# Chlorine balance at a growing silicon surface: the mobility-weighted rule

## The rule and its conventions

Silicon grows from SiCl₄ in hydrogen at 1450 K. Chlorine arrives as SiCl₄ and leaves mainly in other molecules, and each kind of molecule crosses the boundary layer with its own mobility. The local equilibrium at the surface must therefore be computed with a chlorine balance that contains these mobilities.

Let $a_{ij}$ be the number of atoms of element $i$ in a molecule of species $j$. Superscript s marks the gas touching the surface, and superscript b marks the bulk gas outside the boundary layer. The transfer coefficient $h_j$, a velocity, is defined by

$$N_j=\frac{h_j}{RT}\left(p_j^{s}-p_j^{b}\right),$$

where $N_j$ is the molar flux of species $j$ from the surface into the gas. A negative $N_j$ is a flux toward the surface.

**Result.** If element $i$ is carried by dilute species alone and does not enter the deposit, then in steady state

$$\boxed{\;\sum_j a_{ij}h_j\,p_j^{s}=\sum_j a_{ij}h_j\,p_j^{b}\;}$$

The common premises are:

- The layer has one temperature and one total pressure, so concentrations and partial pressures are related by $c_j=p_j/RT$.
- No reaction takes place in the gas of the layer.
- The surface and the deposit do not accumulate element $i$, and no element $i$ moves sideways along the surface.
- The species that carry element $i$ are dilute in a carrier gas.

### What dilution does

Let the mole fractions $x_j$ of the dilute species be of order $\varepsilon$. The flux of any species is the sum of a diffusive part and a part carried by the net molar flow:

$$N_j=J_j+x_jN,\qquad N=\sum_k N_k .$$

The diffusive fluxes of the dilute species are of order $\varepsilon$. The hydrogen flux that supplies their surface reactions is tied to them by stoichiometry, so $N$ is also of order $\varepsilon$. For a dilute species the term $x_jN$ is then of order $\varepsilon^2$ and drops out at leading order.

For the carrier, $x_j$ is close to one, and $x_jN$ has the same order as $J_j$. The boxed rule is therefore a rule for chlorine here. It must not be written for hydrogen with a purely diffusive $h_{\mathrm{H_2}}$.

## Route 1: solve the transport problem, then close the surface flux

This route treats the gas as a continuum. Let $y$ be the distance from the surface and $v(y)$ the gas velocity along it, in direction $x$. With no gas reaction, no net flow normal to the surface and no diffusion along the stream, each dilute species obeys

$$v(y)\,\frac{\partial c_j}{\partial x}=D_j\,\frac{\partial^2c_j}{\partial y^2}.$$

The concentration is $c_j^b$ in the incoming and outer gas. It is $c_j^s$ on the surface, taken uniform along $x$.

**Step 1: separate shape from amplitude.** Let $\theta_j$ solve the same equation with the value 1 on the surface and 0 in the incoming and outer gas. Because the equation is linear and a constant solves it, the concentration is

$$c_j=c_j^b+\left(c_j^s-c_j^b\right)\theta_j .$$

**Step 2: find the surface flux.** Fick's law at $y=0$ gives

$$N_j=-D_j\left.\frac{\partial c_j}{\partial y}\right|_{0}=h_j\left(c_j^s-c_j^b\right),\qquad h_j=-D_j\left.\frac{\partial\theta_j}{\partial y}\right|_{0}.$$

The coefficient $h_j$ depends on the flow and on $D_j$. It does not depend on the concentrations of any species.

**Step 3: close the element balance.** The surface stores no more of element $i$ as time passes, and the deposit takes none. The atoms leaving in all molecules must therefore balance the atoms arriving:

$$\sum_j a_{ij}N_j=0 .$$

Inserting step 2 gives

$$\sum_j a_{ij}h_j\left(c_j^s-c_j^b\right)=0 .$$

Multiplication by the common factor $RT$ turns concentrations into pressures and yields the boxed rule.

### Two layers with explicit coefficients

**Stagnant film.** Set $v=0$ and place the bulk gas at $y=\delta$. The equation reduces to $\partial^2\theta_j/\partial y^2=0$, so

$$\theta_j=1-\frac{y}{\delta},\qquad h_j=\frac{D_j}{\delta}.$$

**Linear shear.** Set $v=\gamma y$ with a constant shear rate $\gamma$, and let the reacting surface begin at $x=0$. Try a solution that depends on the single variable

$$\eta=y\left(\frac{\gamma}{9D_jx}\right)^{1/3}.$$

Since $\partial\eta/\partial x=-\eta/3x$, the transport equation becomes

$$\frac{d^2\theta_j}{d\eta^2}+3\eta^2\frac{d\theta_j}{d\eta}=0 .$$

One integration gives $d\theta_j/d\eta\propto e^{-\eta^3}$. A second integration, with $\int_0^\infty e^{-s^3}ds=\Gamma(4/3)$, gives

$$\theta_j=1-\frac{1}{\Gamma(4/3)}\int_0^{\eta}e^{-s^3}\,ds .$$

The slope at the surface then yields

$$h_j(x)=\frac{D_j^{2/3}}{\Gamma(4/3)}\left(\frac{\gamma}{9x}\right)^{1/3}.$$

Every species has the same factor $x^{-1/3}$. This factor cancels from the boxed rule, so the rule has the same weights at every $x>0$. A surface composition that satisfies it at one position satisfies it at all of them, which agrees with the uniform surface concentrations assumed at the start.

The two layers differ in their weights: the film has $h_j\propto D_j$, and the shear layer has $h_j\propto D_j^{2/3}$.

## Route 2: count molecules that cross the whole layer

This route uses no concentration profile and no flux law. It follows single molecules through a stagnant film and counts complete crossings.

Divide the film into planes $k=0,1,\dots,N_p$ with spacing $\ell$, so that $\delta=N_p\ell$ and $N_p\ge2$. Plane 0 is the gas touching the solid, and plane $N_p$ belongs to the bulk. A molecule of species $j$ hops to either neighbouring plane with rate $\nu_j$ for each direction. Its mean square displacement grows as $2\nu_j\ell^2t$, so its diffusion coefficient is $D_j=\nu_j\ell^2$.

The end planes are held at steady mean populations. Per unit area they contain $c_j^s\ell$ and $c_j^b\ell$ molecules of species $j$.

**Step 1: find the chance of a complete crossing.** Let $q_k$ be the probability that a molecule now on plane $k$ reaches plane 0 before plane $N_p$. Its next hop goes either way with equal chance, so

$$q_k=\tfrac12\left(q_{k-1}+q_{k+1}\right),\qquad q_0=1,\qquad q_{N_p}=0 .$$

The differences $q_{k+1}-q_k$ are all equal. The end values then fix

$$q_k=1-\frac{k}{N_p}.$$

A molecule that has just left the bulk stands on plane $N_p-1$ and reaches the surface with probability $1/N_p$. By mirror symmetry, a molecule that has just left the surface reaches the bulk with the same probability.

**Step 2: count the crossings.** Molecules step from the bulk plane into the film at the rate $\nu_jc_j^b\ell$ per unit area. The rate of complete inward crossings is

$$R_j^{\text{in}}=\frac{\nu_j\ell\,c_j^b}{N_p}=\frac{D_j}{\delta}\,c_j^b .$$

The same count from the surface gives

$$R_j^{\text{out}}=\frac{D_j}{\delta}\,c_j^s .$$

Both rates contain the same coefficient $h_j=D_j/\delta$. Their difference $R_j^{\text{out}}-R_j^{\text{in}}$ is the net flux, which matches the definition of $h_j$.

**Step 3: keep an atom ledger for the surface.** A molecule that leaves the surface and returns before reaching the bulk brings back the atoms it took, because it does not react on the way. In steady state, such excursions contribute nothing to the ledger. A molecule that leaves the bulk and returns to it without touching the surface contributes nothing either.

Complete crossings remain. Each inward crossing delivers $a_{ij}$ atoms of element $i$, and each outward crossing removes $a_{ij}$ atoms. The surface may change the species between these events, but it neither creates nor keeps atoms of element $i$. Hence

$$\sum_j a_{ij}R_j^{\text{out}}=\sum_j a_{ij}R_j^{\text{in}} .$$

Inserting the crossing rates and multiplying by $RT$ gives

$$\sum_j a_{ij}h_j\,p_j^{s}=\sum_j a_{ij}h_j\,p_j^{b},$$

which is the boxed rule. Here each side has a direct meaning: it is proportional to the one-way traffic of atoms between surface and bulk.

## What each route assumes

Both routes use the common premises listed at the start. Their further premises differ.

| Question | Route 1 | Route 2 |
|---|---|---|
| How does a molecule move? | Fick's law with constant $D_j$ | Independent, unbiased hops with constant $\nu_j$ |
| What flow is allowed? | A given flow $v(y)$ along the surface | None; the film is stagnant |
| What is left out? | Diffusion along the stream | Flow, and variation along the surface |
| What is held fixed? | Uniform $c_j^s$ and $c_j^b$ | Mean populations of both end planes |
| What is balanced? | Net fluxes at the surface | Complete crossings in both directions |
| What is $h_j$? | $D_j$ times the surface slope of $-\theta_j$ | $\nu_j\ell/N_p=D_j/\delta$ |

Neither derivation uses chemical equilibrium. The rule holds under its premises for any surface kinetics that leave no element $i$ in the deposit. Equilibrium enters next, as the separate condition that fixes the individual surface pressures.

## When does the surface element total differ from the feed?

Define the unweighted total $S=\sum_j a_{ij}p_j$. Choose any reference species $r$, divide the boxed rule by $h_r$, and subtract it from the difference of the totals:

$$S^s-S^b=\sum_j a_{ij}\left(1-\frac{h_j}{h_r}\right)\left(p_j^s-p_j^b\right).$$

If all $h_j$ are equal, the totals agree. Unequal $h_j$ shift the total when the sum on the right is not zero. They are not sufficient by themselves: if the feed already has the surface composition, every pressure difference vanishes and so does the shift.

In the chlorine problem the hydrogen atom total is $2p_{\mathrm{H_2}}$ at leading order, with $p_{\mathrm{H_2}}$ equal to the total pressure. The Cl/H ratio at the surface, divided by that of the feed, is therefore $S^s/S^b$ at this order.

## Worked case: SiCl₄ in hydrogen

Take a total pressure of 100000 Pa, which is also the standard pressure $p^\circ$. Write $x_j=p_j/p^\circ$. The feed contains SiCl₄ with $x_f=$ 0.01 and the rest is hydrogen.

The model gas has three chlorine carriers: SiCl₄, SiCl₂ and HCl. Solid silicon has unit activity, and $x_{\mathrm{H_2}}=1$ at leading order. The two surface equilibria are

$$\mathrm{SiCl_4+2H_2\rightleftharpoons Si+4HCl},\qquad K_4=\frac{x_{\mathrm{HCl}}^4}{x_{\mathrm{SiCl_4}}},$$

$$\mathrm{SiCl_2+H_2\rightleftharpoons Si+2HCl},\qquad K_2=\frac{x_{\mathrm{HCl}}^2}{x_{\mathrm{SiCl_2}}}.$$

The constants are assumed to be $K_4=$ 0.01 and $K_2=$ 0.5. The diffusion coefficients relative to SiCl₄ are assumed to be 1.3 for SiCl₂ and 1.8 for HCl. All results below belong to this model.

### One equation for the surface

Let $w=x_{\mathrm{HCl}}^s/x_f$, and define $A=x_f^3/K_4$ and $B=x_f/K_2$. The equilibria give

$$\frac{x_{\mathrm{SiCl_4}}^s}{x_f}=Aw^4,\qquad \frac{x_{\mathrm{SiCl_2}}^s}{x_f}=Bw^2 .$$

Let $r_2$ and $r_1$ be the transfer coefficients of SiCl₂ and HCl divided by that of SiCl₄. The chlorine rule becomes

$$4Aw^4+2r_2Bw^2+r_1w=4 .$$

The left side rises steadily from zero for $w>0$, so there is one positive solution.

The silicon deposited per SiCl₄ molecule that crosses inward is the inward silicon traffic minus the outward traffic:

$$\phi=1-Aw^4-r_2Bw^2 .$$

Three choices of weights give:

| Weights | $r_2$ | $r_1$ | $w$ | $S^s/S^b$ | $\phi$ |
|---|---|---|---|---|---|
| Equal | 1 | 1 | 3.46 | 1 | 0.746 |
| Shear layer, $D^{2/3}$ | 1.19 | 1.48 | 2.49 | 0.689 | 0.848 |
| Stagnant film, $D$ | 1.3 | 1.8 | 2.09 | 0.569 | 0.884 |

In this model, stronger mobility weighting lowers the chlorine total at the surface and raises the deposited fraction. HCl leaves more easily than SiCl₄ arrives, so a smaller HCl pressure suffices to carry the chlorine away. The lower HCl pressure also lowers the equilibrium pressures of both silicon chlorides, and less silicon returns to the gas.

### Check the ledger

For the film, four chlorine atoms arrive with each inward crossing of SiCl₄. The outward crossings carry:

- 3.765 atoms in HCl,
- 0.227 atoms in SiCl₂,
- 0.008 atoms in SiCl₄.

Their sum is four, up to rounding of the printed terms. Eliminating $Aw^4$ between the chlorine equation and the definition of $\phi$ gives a second formula,

$$\phi=\frac{r_1w}{4}-\frac{r_2Bw^2}{2},$$

which returns the same deposited fraction, 0.884.

The totals can also be bounded without solving the equation. Since $1\le r_j\le r_1$ for all three carriers,

$$\frac{1}{r_1}\le\frac{S^s}{S^b}\le1 .$$

For the film the lower bound is 0.556. It is approached as $x_f\to0$, where $A$ and $B$ vanish and HCl carries all the outgoing chlorine.

### Convert to a silicon flux

Assume $D_{\mathrm{SiCl_4}}=$ 5 cm²/s and a film thickness of 10 mm. The silicon flux into the deposit is

$$N_{\mathrm{Si}}=\phi\,\frac{D_{\mathrm{SiCl_4}}}{\delta}\,\frac{x_fp^\circ}{RT},$$

which gives 0.00367 mol/(m² s). Equal weights with the same SiCl₄ coefficient would give 0.00309 mol/(m² s).

## Adding HCl: the boundary between growth and etching

Let the feed also contain HCl, with $g=x_{\mathrm{HCl}}^b/x_f$. The chlorine rule becomes

$$4Aw^4+2r_2Bw^2+r_1w=4+r_1g .$$

The feed still supplies one silicon atom per SiCl₄ molecule, so the formula $\phi=1-Aw^4-r_2Bw^2$ is unchanged. Growth stops at $\phi=0$. This is a quadratic equation in $w^2$, with the positive solution

$$w_0^2=\frac{1}{A}\left(-\frac{r_2B}{2}+\sqrt{\frac{r_2^2B^2}{4}+A}\,\right).$$

At this point $4Aw_0^4=4-4r_2Bw_0^2$. Inserting this into the chlorine rule gives the HCl addition at the boundary:

$$g_0=w_0-\frac{2r_2B}{r_1}w_0^2 .$$

For the film weights, $w_0=$ 5.83 and $g_0=$ 4.85. A larger $g$ raises $w$ and makes $\phi$ negative, so the surface is etched. A smaller $g$ gives growth.

Equal, shear-layer and film weights give clearly different deposited fractions without added HCl, but their curves reach $\phi=0$ at nearly the same $g$. The plot shows $\phi$ against $g$ for the three choices, with $x_f=$ 0.01, $K_4=$ 0.01 and $K_2=$ 0.5 held fixed.

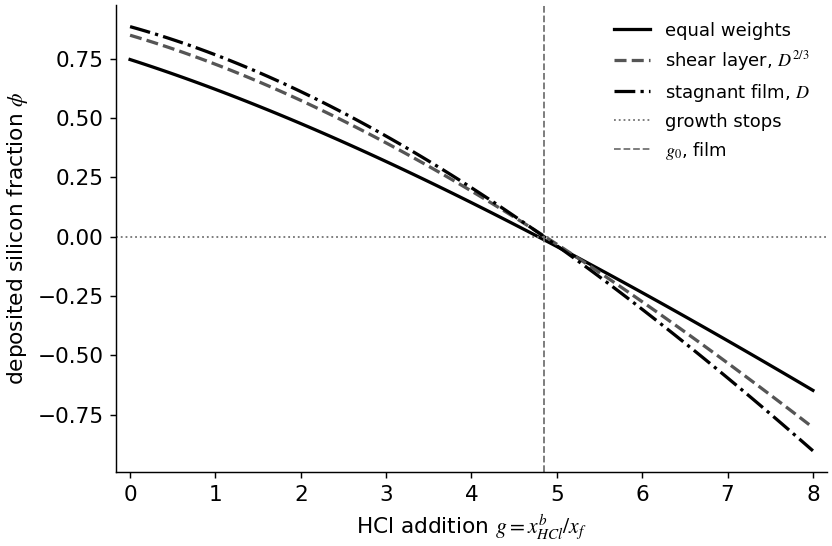

At the boundary the net silicon flux is zero, but the gas composition still changes across the layer. The net surface reaction is

$$\mathrm{SiCl_4+H_2\rightarrow SiCl_2+2HCl}.$$

The ratio $S^s/S^b$ is 0.865 there. Zero growth therefore does not imply that surface and feed have the same chlorine content. The mobility-weighted chlorine total is the quantity that agrees on both sides of the layer.